Dear colleague,

Your low-bias gate sweep of a p-channel nanosheet mixes the channel with its source and drain resistance. The combination $Y=I/\sqrt{g_m}$ removes a constant series resistance, and the eight problems below derive this and turn it into a procedure for your data.

**Conventions.** All voltages are positive magnitudes for a p-channel device. $V_G$ is the source potential minus the gate potential, $V_d$ is the source potential minus the drain potential, and $V_t>0$ is the threshold on the scale of $V_G$. The current $I>0$ flows from source to drain through the channel. The transconductance is $g_m=\partial I/\partial V_G$ at fixed $V_d$. The gate carries no current.

## Problem 1: The channel alone

A stack of $n$ equal sheets, each of width $W$ and thickness $T$, is gated on all four faces with capacitance $C$ per area. The gate length is $L$. At a point where the potential has dropped by $\varphi$ from the inner source end, the hole charge per area is $C(U-\varphi)$, where $U$ is the inner source-to-gate voltage minus $V_t$. The inner source-to-drain voltage is $D<U$. The mobility is the same along the channel and depends on the mean overdrive $M=U-D/2$ as $\mu_0/(1+\theta_0M)$. Find the current.

**Solution.** The gated perimeter is $P=2n(W+T)$. Drift at distance $x$ from the source gives

$$I=\frac{\mu_0}{1+\theta_0M}\,PC\,(U-\varphi)\frac{d\varphi}{dx}.$$

Since $I$ is the same at every $x$, integration from $x=0$ to $x=L$ gives

$$IL=\frac{\mu_0PC}{1+\theta_0M}\int_0^D(U-\varphi)\,d\varphi=\frac{\mu_0PC}{1+\theta_0M}\left(U-\frac D2\right)D.$$

With $\beta=\mu_0CP/L$ the channel law is

$$I=\frac{\beta MD}{1+\theta_0M},\qquad M=U-\frac D2.$$

The condition $D<U$ keeps the hole charge positive up to the drain end.

## Problem 2: Adding the two contacts

Put a constant resistance $R_s$ between the source terminal and the channel, and a constant $R_d$ between the channel and the drain terminal. Let $R_{sd}=R_s+R_d$. Express the current through the terminal voltages when $R_s=R_d$.

**Solution.** The source resistance lowers the inner gate drive, and both resistances lower the inner drain voltage:

$$U=V_G-V_t-IR_s,\qquad D=V_d-IR_{sd}.$$

The mean overdrive is therefore

$$M=V_G-V_t-\frac{V_d}{2}-\frac{I(R_s-R_d)}{2}.$$

Define the terminal overdrive

$$V=V_G-V_t-\frac{V_d}{2}.$$

For equal halves $M=V$: the loss of gate drive at the source is cancelled by the smaller inner drain voltage. The channel law becomes

$$I(1+\theta_0V)=\beta V(V_d-IR_{sd}).$$

Collecting the terms in $I$ gives

$$I=\frac{\beta V_dV}{1+\theta V},\qquad \theta=\theta_0+\beta R_{sd}.$$

Series resistance and mobility reduction enter through the single sum $\theta$. The condition $D<U$ follows from $V_G-V_t>V_d$, because $U-D=V_G-V_t-V_d+IR_{sd}/2$.

## Problem 3: Why the resistance drops out

Show first that $I/\sqrt{g_m}$ is unchanged when a constant is added to $1/I$. Then evaluate it for the current of Problem 2.

**Solution.** At fixed $V_d$ and constant $V_t$, a derivative with respect to $V_G$ equals one with respect to $V$. The chain rule gives

$$\frac{\partial}{\partial V}\frac1I=-\frac{g_m}{I^2},\qquad\text{so}\qquad Y^2=\frac{I^2}{g_m}=-\left[\frac{\partial}{\partial V}\frac1I\right]^{-1}.$$

An added constant vanishes in the derivative, which proves the first part for any current that rises with $V$.

The reciprocal of the current in Problem 2 is

$$\frac1I=\frac{1}{\beta V_d}\,\frac1V+\frac{\theta_0}{\beta V_d}+\frac{R_{sd}}{V_d}.$$

The last two terms do not depend on $V$. The first has the derivative $-1/(\beta V_dV^2)$, and hence

$$\boxed{Y=\frac{I}{\sqrt{g_m}}=\sqrt{\beta V_d}\;V}$$

At given $\beta$, $V_d$ and $V$, this is independent of both $R_{sd}$ and $\theta_0$. The two factors of $Y$ are not immune separately: $I$ carries the factor $1/(1+\theta V)$, and

$$g_m=\frac{\beta V_d}{(1+\theta V)^2}$$

carries its square. The square root in $Y$ makes these factors cancel.

## Problem 4: Three parameters from one sweep

You have $I$ and $g_m$ at two gate voltages $V_{G1}$ and $V_{G2}$ of one device. Find $\beta$, $V_t$ and $\theta$.

**Solution.** As a function of $V_G$, the result of Problem 3 is a straight line,

$$Y=\sqrt{\beta V_d}\left(V_G-V_t-\frac{V_d}{2}\right).$$

Its slope is

$$S=\frac{Y_2-Y_1}{V_{G2}-V_{G1}},\qquad\text{so}\qquad \beta=\frac{S^2}{V_d}.$$

The line crosses zero at $V_0=V_{G1}-Y_1/S$, which gives

$$V_t=V_0-\frac{V_d}{2}.$$

The overdrive $V=V_G-V_0$ is now known at each reading. Solving the current law for $\theta$ gives

$$\theta=\frac{\beta V_d}{I}-\frac1V.$$

The resistance that dropped out of $Y$ returns in this last step, through the current itself.

## Problem 5: Separating the resistance from the mobility term

Show that sweeps of one device cannot separate $R_{sd}$ from $\theta_0$ in this model. Then separate them with two devices, A and B, of different gate length but equal $R_{sd}$ and $\theta_0$.

**Solution.** Replace $R_{sd}$ by $R_{sd}+r$ and $\theta_0$ by $\theta_0-\beta r$. The sum $\theta$ stays the same, and with it the current at every $V_G$ and $V_d$ covered by the model. One device therefore fixes $\theta$ but not its parts.

For two devices,

$$\theta_A=\theta_0+\beta_AR_{sd},\qquad \theta_B=\theta_0+\beta_BR_{sd}.$$

Subtraction removes $\theta_0$:

$$R_{sd}=\frac{\theta_A-\theta_B}{\beta_A-\beta_B},\qquad \theta_0=\theta_A-\beta_AR_{sd}.$$

With more than two lengths, $R_{sd}$ is the slope and $\theta_0$ the intercept of $\theta$ plotted against $\beta$.

## Problem 6: A resistance that follows the gate

Let the gate also modulate the access regions, so that $R_{sd}(V)=R_0+\rho/V$ with constants $R_0$ and $\rho>0$, split equally between source and drain. What does the procedure return, and how can you detect $\rho$?

**Solution.** The algebra of Problem 2 holds at each gate voltage, so

$$\frac{V_d}{I}=\left(\frac1\beta+\rho\right)\frac1V+\frac{\theta_0}{\beta}+R_0.$$

By the derivative rule of Problem 3,

$$Y=\sqrt{\beta^*V_d}\;V,\qquad \frac1{\beta^*}=\frac1\beta+\rho.$$

The line stays straight and keeps its zero crossing, but its slope yields $\beta^*<\beta$. A straight $Y$ line is thus no proof that the resistance is constant.

Problem 4 now returns

$$\theta^*=\frac{\beta^*V_d}{I}-\frac1V=\beta^*\left(\frac{\theta_0}{\beta}+R_0\right).$$

Inserting $1/\beta=1/\beta^*-\rho$ gives

$$\theta^*=\theta_0+\beta^*(R_0-\theta_0\rho).$$

The plot of Problem 5 is straight as well, with slope $R_0-\theta_0\rho$ in place of $R_0$.

The gate length exposes $\rho$. Since $1/\beta=L/(\mu_0CP)$,

$$\frac1{\beta^*}=\frac{L}{\mu_0CP}+\rho.$$

If $\mu_0$, $C$, $P$ and $\rho$ are common to your devices, plot $1/\beta^*$ against $L$. The intercept at $L=0$ is $\rho$. Adding $\theta_0\rho$ to the slope of the other plot then recovers $R_0$.

## Problem 7: Unequal source and drain resistance

Return to constant resistances, but let $\delta=(R_s-R_d)/2$ differ from zero. Find $Y$ to first order in $\delta$.

**Solution.** By Problem 2 the mean overdrive is now $u=V-\delta I$. The channel law with $D=V_d-IR_{sd}$ gives

$$I=\frac{\beta V_du}{1+\theta u},\qquad G=\frac{dI}{du}=\frac{\beta V_d}{(1+\theta u)^2}.$$

Differentiating $V=u+\delta I$ gives $dV/du=1+\delta G$. Therefore

$$g_m=\frac{G}{1+\delta G},\qquad Y=\sqrt{\beta V_d}\;u\sqrt{1+\delta G}.$$

To first order, $u=V-\delta I$ and $\sqrt{1+\delta G}=1+\delta G/2$. In the terms that already carry $\delta$, $u$ may be replaced by $V$:

$$\frac{Y}{\sqrt{\beta V_d}\,V}=1+\delta\beta V_d\left[\frac{1}{2(1+\theta V)^2}-\frac{1}{1+\theta V}\right].$$

Combining the fractions,

$$\frac{Y}{\sqrt{\beta V_d}\,V}=1-\delta\beta V_d\,\frac{1+2\theta V}{2(1+\theta V)^2}.$$

Two consequences matter for your measurement. At fixed $V$ the correction is proportional to $V_d$, so it vanishes in the limit of low drain bias. It also changes sign with $\delta$. If you exchange the source and drain connections and average the two $Y$ values at equal $V$, the first-order term cancels.

## Problem 8: The SiGe p-channel nanosheet

Apply the procedure to a model SiGe p-channel nanosheet transistor at $V_d=$ 50 mV. Device A has a gate length of 50 nm, device B of 100 nm. All other device parameters are assumed:

- 3 sheets, each 30 nm wide and 6 nm thick
- gate capacitance $C=$ 2.5 µF/cm²
- mobility $\mu_0=$ 150 cm²/(V s), with $\theta_0=$ 0.3 V⁻¹
- threshold $V_t=$ 0.25 V
- $R_{sd}=$ 1 kΩ in equal halves

Generate readings at two gate voltages, with and without the resistance for device A. Recover the parameters from the readings with resistance. Finally, estimate the error in $Y$ for an assumed imbalance $R_s-R_d=$ 0.2 kΩ at unchanged $R_{sd}$.

**Solution.** The gated perimeter is $P=$ 216 nm. The formulas of Problems 2 and 3 give these model readings:

| Device | $R_{sd}$ (kΩ) | $V_G$ (V) | $I$ (µA) | $g_m$ (µA/V) | $Y$ ((µA V)$^{1/2}$) |
|---|---|---|---|---|---|
| A | 0 | 0.6 | 23.986 | 67.247 | 2.9250 |
| A | 0 | 0.8 | 36.739 | 60.457 | 4.7250 |
| A | 1 | 0.6 | 16.210 | 30.712 | 2.9250 |
| A | 1 | 0.8 | 21.178 | 20.089 | 4.7250 |
| B | 1 | 0.6 | 9.6730 | 21.872 | 2.0683 |
| B | 1 | 0.8 | 13.434 | 16.167 | 3.3411 |

The resistance lowers $I$ and $g_m$ of device A but leaves $Y$ unchanged at both gate voltages. At $V_G=$ 0.8 V it takes 21.2 mV of the applied 50 mV.

$Y$ stays level as the series resistance grows, while $I$ falls and $g_m$ falls faster still. The plot shows all three for device A against $R_{sd}$, each divided by its value at $R_{sd}=0$. The voltages are held at $V_G=$ 0.8 V and $V_d=$ 50 mV, the resistance is split into equal halves, and the other parameters are those listed above.

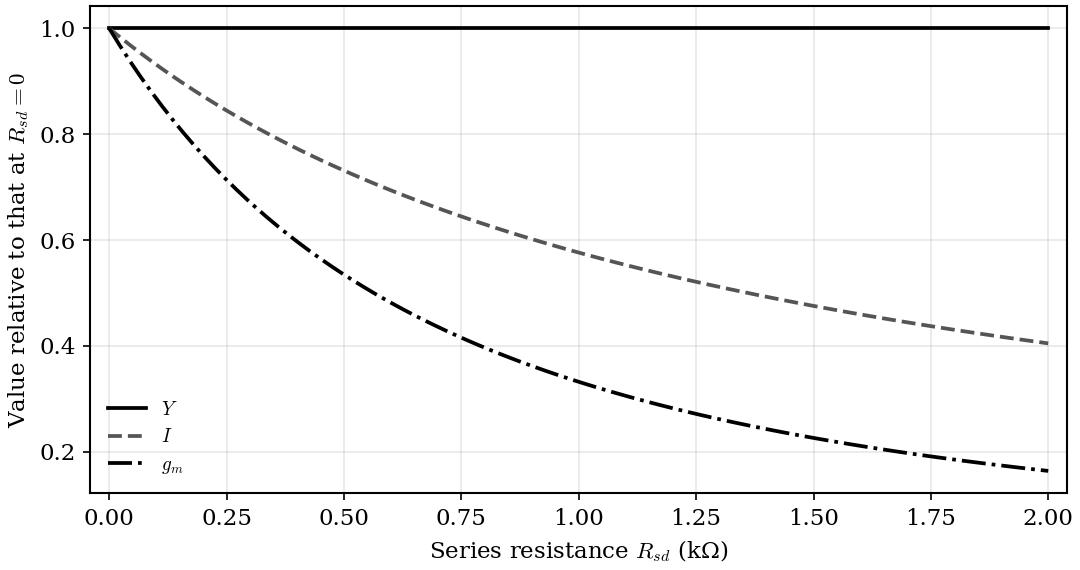

*Slope and crossing.* The $Y$ values of device A with resistance give a slope of 9 (µA V)$^{1/2}$/V and a zero crossing at 0.275 V. Hence $\beta_A=$ 1.62 mA/V² and $V_t=$ 0.250 V. Device B gives $\beta_B=$ 0.810 mA/V².

*Resistance.* The currents at $V_G=$ 0.6 V give $\theta_A=$ 1.92 V⁻¹ and $\theta_B=$ 1.11 V⁻¹. Problem 5 then yields

- $R_{sd}=$ 1 kΩ
- $\theta_0=$ 0.300 V⁻¹

Both agree with the model's inputs. The product $\beta L$ is the same for A and B, so the line of $1/\beta$ against $L$ passes through the origin and the test of Problem 6 gives $\rho=0$.

*Mobility.* The relation $\mu_0=\beta_AL_A/(CP)$ returns 150 cm²/(V s). If you took $g_m/V_d$ of device A at $V_G=$ 0.8 V for $\beta$, you would obtain 37.2 cm²/(V s) instead. That value is too small by the factor $(1+\theta_AV)^2=$ 4.03, which contains the series resistance.

*Imbalance.* Here $\delta$ is half of $R_s-R_d$. For device A at $V_G=$ 0.6 V, Problem 7 gives a relative change of $Y$ of −0.345 %. Exchanging source and drain reverses its sign.

For this model nanosheet, the slope of $Y$ thus gives the channel's $\beta$ free of the constant contact resistance, and the second gate length gives the resistance itself.